# Inferring the WC driving force from W₂C-restricted equilibria

## 1. The data and the question

Tungsten carbide W₂C is deposited from WF₆, CH₄ and H₂ at 900 K and a total pressure of 100 kPa. An equilibrium program minimises the Gibbs energy with the solid WC left out of its species list. The table shows its output for four feeds. The values are made for this exercise and rounded as a listing rounds them. W₂C is present in every run.

| Run | CH₄ / Pa | H₂ / kPa | HF / kPa | WF₆ / Pa | $A$ / (kJ/mol) |
|---|---|---|---|---|---|
| 1 | 21.4 | 93.7 | 6.28 | 4.83 × 10⁻¹⁰ | -5.0 |
| 2 | 69.3 | 94.8 | 5.17 | 8.20 × 10⁻¹¹ | -0.7 |
| 3 | 229 | 92.3 | 7.44 | 4.19 × 10⁻¹⁰ | 4.0 |
| 4 | 841 | 94.6 | 4.57 | 1.12 × 10⁻¹¹ | 8.7 |

The last column is the precipitation affinity of WC, per mole of WC formula units:

$$A=\lambda_{\rm W}+\lambda_{\rm C}-\mu_{\rm WC}.$$

Here $\lambda_k$ is the chemical potential of element $k$, the multiplier of its balance, with the sign convention $\mu_i=\sum_k a_{ik}\lambda_k$ for each species $i$ present. The integer $a_{ik}$ counts the atoms of $k$ in one formula unit of $i$.

The listing hides the thermodynamic data behind it. The task is to recover three standard reaction Gibbs energies:

- $g$ for $\mathrm{W_2C+CH_4\to 2\,WC+2\,H_2}$
- $g_1$ for $\mathrm{WF_6+CH_4+H_2\to WC+6\,HF}$
- $g_2$ for $\mathrm{2\,WF_6+CH_4+4\,H_2\to W_2C+12\,HF}$

Twice the second reaction minus the third gives the first, so $g=2g_1-g_2$ and two of the three are independent.

The model has an ideal gas of WF₆, CH₄, H₂ and HF, and the pure stoichiometric solids W₂C and WC. The standard pressure $p^\circ$ equals the total pressure. "Full equilibrium" below means the minimum over this complete list. The results belong to this model.

## 2. What the sign of the affinity decides

> **Stop and predict.** In which runs would adding WC to the species list leave the computed equilibrium unchanged?

Let $n^*$ be the restricted solution and $n$ any composition with the same element totals, now with an amount $n_{\rm WC}\ge 0$ allowed. The Gibbs energy $G$ is linear in the amounts of the pure solids. Along a direction $v_i$ in the gas amounts $n_i$, with $N=\sum_i n_i$, its second derivative is

$$RT\left[\sum_i\frac{v_i^2}{n_i}-\frac{\left(\sum_i v_i\right)^2}{N}\right]\ge 0,$$

where the inequality is that of Cauchy and Schwarz. Hence $G$ is convex and lies on or above its tangent plane at $n^*$:

$$G(n)\ge G(n^*)+\sum_i\mu_i^*\,(n_i-n_i^*).$$

For the gas species and W₂C, insert $\mu_i^*=\sum_k a_{ik}\lambda_k$. For WC, insert $\mu_{\rm WC}=\lambda_{\rm W}+\lambda_{\rm C}-A$. The terms in $\lambda_k$ cancel because the element totals agree. What remains is

$$G(n)\ge G(n^*)-A\,n_{\rm WC}.$$

If $A\le 0$, no composition lies below $n^*$, and the restricted solution is a full equilibrium.

For the converse, let $\mathrm{WF_6+CH_4+H_2\to WC+6\,HF}$ advance by a small amount $\xi>0$. All four gases are present, so this step is possible. At $\xi=0$,

$$\frac{dG}{d\xi}=\mu_{\rm WC}+6\mu_{\rm HF}-\mu_{\rm WF_6}-\mu_{\rm CH_4}-\mu_{\rm H_2}=-A.$$

If $A>0$, the step lowers $G$, and the restricted solution is not the full equilibrium. The test is therefore "if and only if".

**Answer.** Runs 1 and 2 have $A<0$ and stay unchanged. In runs 3 and 4 suppressing WC holds the system above its minimum. The affinity is rounded to within 0.05 kJ/mol, which is too little to reverse any of the four signs.

## 3. From the affinity to the gas composition

> **Stop and predict.** Suppose $\mathrm{CH_4}$ rises at constant $\mathrm{H_2}$ while W₂C stays in equilibrium. Does $A$ rise by the full increase of $\lambda_{\rm C}$, or by less?

The gas fixes the carbon potential. From $\mu_{\rm CH_4}=\lambda_{\rm C}+4\lambda_{\rm H}$ and $\mu_{\rm H_2}=2\lambda_{\rm H}$,

$$\lambda_{\rm C}=\mu_{\rm CH_4}-2\mu_{\rm H_2}.$$

The solid W₂C then fixes the tungsten potential. From $2\lambda_{\rm W}+\lambda_{\rm C}=\mu_{\rm W_2C}$,

$$\lambda_{\rm W}=\tfrac12\left(\mu_{\rm W_2C}-\lambda_{\rm C}\right).$$

A rise of $\lambda_{\rm C}$ thus pushes $\lambda_{\rm W}$ down by half as much. The affinity becomes

$$A=\tfrac12\left(\mu_{\rm W_2C}+\lambda_{\rm C}\right)-\mu_{\rm WC}.$$

With $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for the gases and the dimensionless ratio

$$r=\frac{p_{\rm CH_4}\,p^\circ}{p_{\rm H_2}^2},$$

this is

$$A=\tfrac12\left(RT\ln r-g\right).$$

**Answer.** $A$ rises by half the increase of $\lambda_{\rm C}$.

The data can test this factor before any parameter is fitted. Runs 1 and 4 give the slope

$$\nu=\frac{A_4-A_1}{RT\,(\ln r_4-\ln r_1)}.$$

Its value is 0.5013. Let $\Delta$ denote the largest rounding error of a listed number, half a unit in its last printed digit. To first order, the error of $\nu$ is at most

$$\frac{2\Delta_A+\nu RT\,(\epsilon_1+\epsilon_4)}{RT\,(\ln r_4-\ln r_1)},\qquad \epsilon=\frac{\Delta_{\rm CH_4}}{p_{\rm CH_4}}+\frac{2\Delta_{\rm H_2}}{p_{\rm H_2}},$$

which is 0.0044. The value $\tfrac12$ lies within this bound. The value 1, which would follow from a constant $\lambda_{\rm W}$, lies outside it.

The listed affinities follow the line with the factor $\tfrac12$, not the one with the factor 1, when both are drawn through run 1 against $r$ at 900 K. At the $r$ of run 4, the line for constant $\lambda_{\rm W}$ lies 13.6 kJ/mol above the listed value.

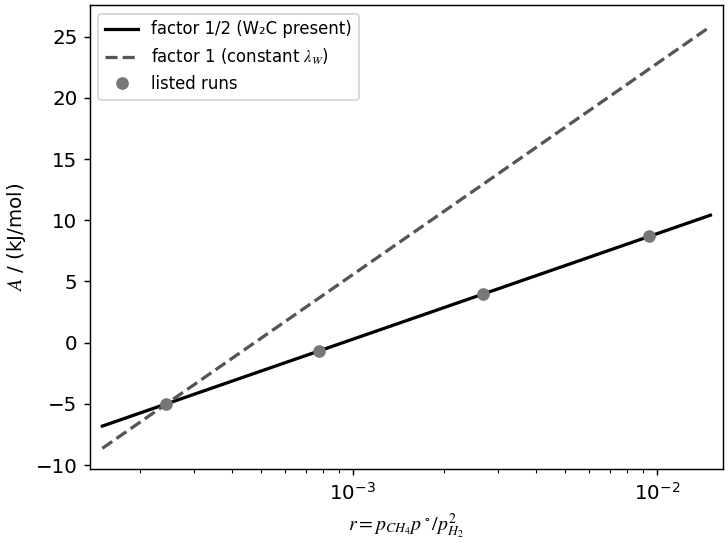

## 4. Inverting the listing

> **Stop and predict.** Which columns are needed for $g$, and which further columns are needed for $g_2$?

Solving the affinity relation for $g$ gives

$$g=2\left(\tfrac12RT\ln r-A\right).$$

It uses CH₄, H₂ and $A$. The second parameter follows from the presence of W₂C, whose own deposition reaction is at equilibrium. With $x_i=p_i/p^\circ$,

$$g_2=RT\ln\frac{x_{\rm WF_6}^2\,x_{\rm CH_4}\,x_{\rm H_2}^4}{x_{\rm HF}^{12}}.$$

**Answer.** $g_2$ needs the HF and WF₆ columns as well as CH₄ and H₂, but not $A$.

For run 1, $\ln r=$ -8.319 and $RT=$ 7.483 kJ/mol. The product is -62.25 kJ/mol, and subtracting twice the affinity gives the first entry below.

| Run | $g$ / (kJ/mol) | $g_2$ / (kJ/mol) |
|---|---|---|
| 1 | -52.25 | -309.98 |
| 2 | -52.24 | -309.91 |
| 3 | -52.29 | -310.04 |
| 4 | -52.33 | -310.01 |

The estimate of each parameter is the plain mean of its column. The WC deposition energy follows from $g_1=\tfrac12(g+g_2)$.

## 5. How rounding carries through

> **Stop and predict.** For $g$, which column contributes most of the error? Is it the same column for $g_2$?

Treat each rounding error as independent and uniformly distributed between $-\Delta$ and $\Delta$. Its variance is

$$\frac{1}{2\Delta}\int_{-\Delta}^{\Delta}u^2\,du=\frac{\Delta^2}{3}.$$

The temperature and $p^\circ$ are exact inputs of the listing. Write $\eta_i=\Delta_i/p_i$ for the relative half-width of a pressure. A pressure error $\delta p_i$ changes $\ln p_i$ by $\delta p_i/p_i$ to first order. At the largest half-width in the table, this replaces $\ln(1+\eta)$ by $\eta$, a relative change of 0.22 percent.

Differentiating the formula for $g$ gives

$$\delta g=RT\left(\frac{\delta p_{\rm CH_4}}{p_{\rm CH_4}}-2\frac{\delta p_{\rm H_2}}{p_{\rm H_2}}\right)-2\,\delta A,$$

and therefore, for one run,

$$\sigma^2(g)=\tfrac13\left[4\Delta_A^2+(RT)^2\left(\eta_{\rm CH_4}^2+4\eta_{\rm H_2}^2\right)\right].$$

In the same way,

$$\sigma^2(g_2)=\tfrac13(RT)^2\left[144\,\eta_{\rm HF}^2+4\eta_{\rm WF_6}^2+\eta_{\rm CH_4}^2+16\,\eta_{\rm H_2}^2\right].$$

The errors of $g$ and $g_2$ are correlated, because both use the CH₄ and H₂ columns. To find the error of $g_1$, combine the formulas before squaring:

$$g_1=RT\ln\frac{x_{\rm WF_6}x_{\rm CH_4}x_{\rm H_2}}{x_{\rm HF}^{6}}-A.$$

Each listed number now appears once, and

$$\sigma^2(g_1)=\tfrac13\left[\Delta_A^2+(RT)^2\left(36\,\eta_{\rm HF}^2+\eta_{\rm WF_6}^2+\eta_{\rm CH_4}^2+\eta_{\rm H_2}^2\right)\right].$$

For the mean of four independent runs, add the four variances, take the square root and divide by 4. The inferred parameters, with one standard uncertainty, are:

| Parameter | Mean / (kJ/mol) | Uncertainty / (kJ/mol) |
|---|---|---|
| $g$ | -52.28 | 0.029 |
| $g_1$ | -181.13 | 0.020 |
| $g_2$ | -309.98 | 0.026 |

**Answer.** The affinity column supplies 98 percent of the variance of $g$. For $g_2$ the HF column supplies 79 percent, because its stoichiometric coefficient 12 enters squared.

This tells you which digit to request. If the program printed $A$ with one more decimal, the uncertainty of $g$ would fall from 0.029 to 0.005 kJ/mol. Another digit for HF would leave it unchanged, since HF does not enter $g$.

### Do the four runs agree?

Adding magnitudes instead of squares gives a first-order bound for each run:

$$|\delta g|\le 2\Delta_A+RT\left(\eta_{\rm CH_4}+2\eta_{\rm H_2}\right).$$

If one value of $g$ produced the whole listing, the four intervals allowed by these bounds must overlap. They share the range from -52.35 to -52.21 kJ/mol. The corresponding intervals for $g_2$ share the range from -310.03 to -309.93 kJ/mol. Rounding alone can therefore account for the scatter in both columns.

## 6. Using the inferred parameter

> **Stop and predict.** A new restricted run ends with 95.0 kPa of H₂ and W₂C present. How would you find the highest CH₄ pressure at which leaving out WC does no harm?

Set $A\le 0$ in the affinity relation. This requires $r\le e^{g/RT}$, or

$$p_{\rm CH_4}\le p^*=\frac{p_{\rm H_2}^2}{p^\circ}\,e^{g/RT}.$$

These are pressures in the restricted equilibrium, not in the feed. The threshold is $p^*=$ 83.5 Pa. With the new H₂ pressure taken as exact, its uncertainty follows from $d\ln p^*/dg=1/RT$:

$$\sigma(p^*)=p^*\,\frac{\sigma(g)}{RT},$$

which is 0.33 Pa.

Now let the new run end at 120 Pa of CH₄, also taken as exact. The relation gives $A=$ 1.36 kJ/mol. Since $\partial A/\partial g=-\tfrac12$, the uncertainty is $\sigma(g)/2=$ 0.015 kJ/mol. The affinity is positive by more than ten standard uncertainties, so this restricted solution is not the full equilibrium: forming some WC from the gas lowers $G$.

**Check yourself.** Calculate the same affinity from $g_1$ instead. You also need the HF and WF₆ pressures, but W₂C equilibrium ties them together:

$$\ln x_{\rm WF_6}=6\ln x_{\rm HF}-\tfrac12\ln x_{\rm CH_4}-2\ln x_{\rm H_2}+\frac{g_2}{2RT}.$$

Insert this into $A=RT\ln\left(x_{\rm WF_6}x_{\rm CH_4}x_{\rm H_2}/x_{\rm HF}^6\right)-g_1$. The HF terms cancel, the coefficient of $\ln x_{\rm CH_4}$ becomes $\tfrac12$, that of $\ln x_{\rm H_2}$ becomes $-1$, and the constant is $\tfrac12g_2-g_1=-\tfrac12g$. Both routes give the same affinity and the same threshold.